# Density-gradient correction in a graded SiGe channel

## Problem

A SiGe hole channel is graded symmetrically about its centre plane $z=0$. For $|z|\le a$ the Ge fraction is

$$y(z)=y_c-(y_c-y_e)\,\frac{z^2}{a^2}.$$

**Given:** $a$ = 10 nm, $y_c$ = 0.30, $y_e$ = 0.10, $T$ = 300 K. The classical hole density at the centre is $n_0$ = 10¹⁶ cm$^{-3}$.

**Assumed model parameters:** the hole energy rises by $s$ = 0.7 eV per unit decrease of Ge fraction, and the hole mass is $m$ = 0.3 $m_e$ at every depth.

**Premises:** one parabolic band, Boltzmann statistics, no electrostatic band bending, and a potential that depends on $z$ alone. The Fermi level is held fixed when classical and quantum densities are compared.

Find, to order $\hbar^2$, the hole density and the equivalent quantum potential $Q$ at $z=0$ and at $z_1$ = 6 nm.

## Solution

### 1. Wigner expansion

Let $V(z)$ be the hole's potential energy, $H=p^2/2m+V$ and $\beta=1/kT$. Primes denote $d/dz$. Under Boltzmann statistics the density is proportional to $\langle z|e^{-\beta \hat H}|z\rangle$; spin and in-plane motion contribute factors independent of $z$. Define

$$f(z,p)=\int ds\,e^{-ips/\hbar}\,\langle z+\tfrac s2|e^{-\beta\hat H}|z-\tfrac s2\rangle ,\qquad n\propto\int f\,dp .$$

The operator $\hat\rho=e^{-\beta\hat H}$ obeys $\partial_\beta\hat\rho=-\tfrac12(\hat H\hat\rho+\hat\rho\hat H)$. In the variables $z,s$ the kinetic part is $\frac{\hbar^2}{8m}\partial_z^2+\frac{\hbar^2}{2m}\partial_s^2$, and the mean potential is $\tfrac12[V(z+\tfrac s2)+V(z-\tfrac s2)]=V+\tfrac18s^2V''+\dots$ Under the transform, $\partial_s\to ip/\hbar$ and $s^2\to-\hbar^2\partial_p^2$. To order $\hbar^2$,

$$\partial_\beta f=-Hf+\frac{\hbar^2}{8}\left(V''\,\partial_p^2f+\frac1m\,\partial_z^2f\right).$$

At $\beta=0$, $f=1$. Insert $f=e^{-\beta H}(1+g)$ with $g$ of order $\hbar^2$:

$$\partial_\beta g=\frac{\hbar^2}{8}\left(-\frac{2\beta V''}{m}+\frac{\beta^2V'^2}{m}+\frac{\beta^2p^2V''}{m^2}\right).$$

Integrating from $g=0$ at $\beta=0$ gives

$$g=\hbar^2\left(-\frac{\beta^2V''}{8m}+\frac{\beta^3V'^2}{24m}+\frac{\beta^3p^2V''}{24m^2}\right).$$

The Gaussian average over momentum replaces $p^2$ by $m/\beta$, so

$$n=n_0e^{-V/kT}(1+\varepsilon),\qquad \varepsilon=\frac{\hbar^2}{12m(kT)^2}\left(-V''+\frac{V'^2}{2kT}\right).$$

### 2. Quantum potential

To this order $1+\varepsilon=e^{\varepsilon}$. Hence $n=n_0e^{-(V+Q)/kT}$ with $Q=-kT\varepsilon$. The classical density has $\sqrt n\propto e^{-V/2kT}$, which gives

$$\frac{(\sqrt n)''}{\sqrt n}=\frac1{2kT}\left(-V''+\frac{V'^2}{2kT}\right)
\quad\Rightarrow\quad
Q=-\frac{\hbar^2}{2mr}\frac{(\sqrt n)''}{\sqrt n},\quad r=3 .$$

Using the corrected $n$ here changes $Q$ at order $\hbar^4$.

For a single real bound state, $\sqrt n=|\psi|$, and away from nodes the Schrödinger equation reads $V-\frac{\hbar^2}{2m}\frac{(\sqrt n)''}{\sqrt n}=E$. That is the Bohm potential, $r=1$.

### 3. Numbers

With $V(0)=0$, the grading gives $V=s(y_c-y_e)z^2/a^2$. Therefore

- $V''=2(y_c-y_e)s/a^2$ = 2.80 meV/nm²
- $V'(z_1)=V''z_1$ = 16.8 meV/nm
- $kT$ = 25.9 meV
- $\hbar^2/[12m(kT)^2]$ = 31.7 nm²/eV

| Quantity | $z=0$ | $z=z_1$ |
|---|---|---|
| $V$ (meV) | 0 | 50.4 |
| $\varepsilon$ | −0.0887 | 0.0842 |
| $Q$ (meV) | 2.29 | −2.18 |
| classical $n$ (cm$^{-3}$) | 10¹⁶ | 1.42 × 10¹⁵ |
| $n_0e^{-V/kT}(1+\varepsilon)$ (cm$^{-3}$) | 9.11 × 10¹⁵ | 1.54 × 10¹⁵ |

The correction lowers the density at the centre and raises it at $z_1$. For this parabola $V'^2/2=V''V$, so $\varepsilon\propto V/kT-1$: the sign changes where $V=kT$, at $|z|$ = 4.30 nm.

### 4. Check against the oscillator levels

Continue the parabola beyond $|z|=a$. Its level spacing is $\hbar\omega=\hbar\sqrt{V''/m}$ = 26.7 meV. With $u=\hbar\omega/kT$, Mehler's formula sums the Boltzmann-weighted levels:

$$\frac n{n_0}=\sqrt{\frac{u}{\sinh u}}\;\exp\left(-\frac{V}{\hbar\omega/2}\tanh\frac u2\right).$$

This gives 9.18 × 10¹⁵ cm$^{-3}$ at the centre and 1.53 × 10¹⁵ cm$^{-3}$ at $z_1$. The order-$\hbar^2$ densities differ from these by 0.71% and 1.0%.

Where in the channel does the quantum correction raise the hole density, and does the order-$\hbar^2$ result hold out to the edge? The plot shows the density from the expansion and from Mehler's formula, each divided by the classical density $n_0e^{-V/kT}$, for the given grading at $T$ = 300 K. Both ratios rise from below one at the centre to above one at the edge, crossing one near $|z|$ = 4.30 nm, and they stay close together throughout.

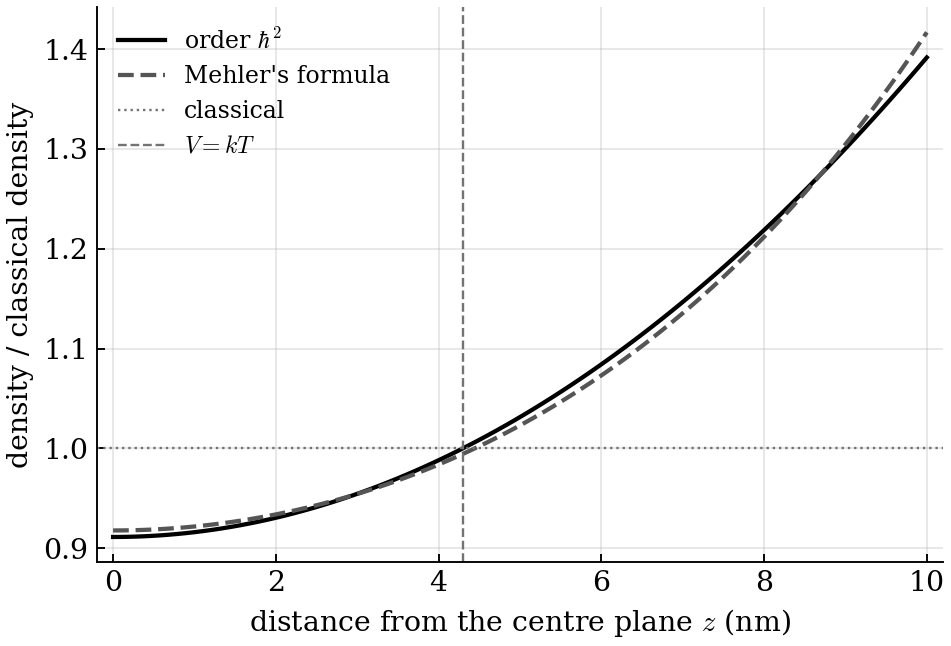

If the ground state alone were occupied, $r=1$ would apply, with $Q=\tfrac12\hbar\omega-V$, or 13.3 meV at the centre.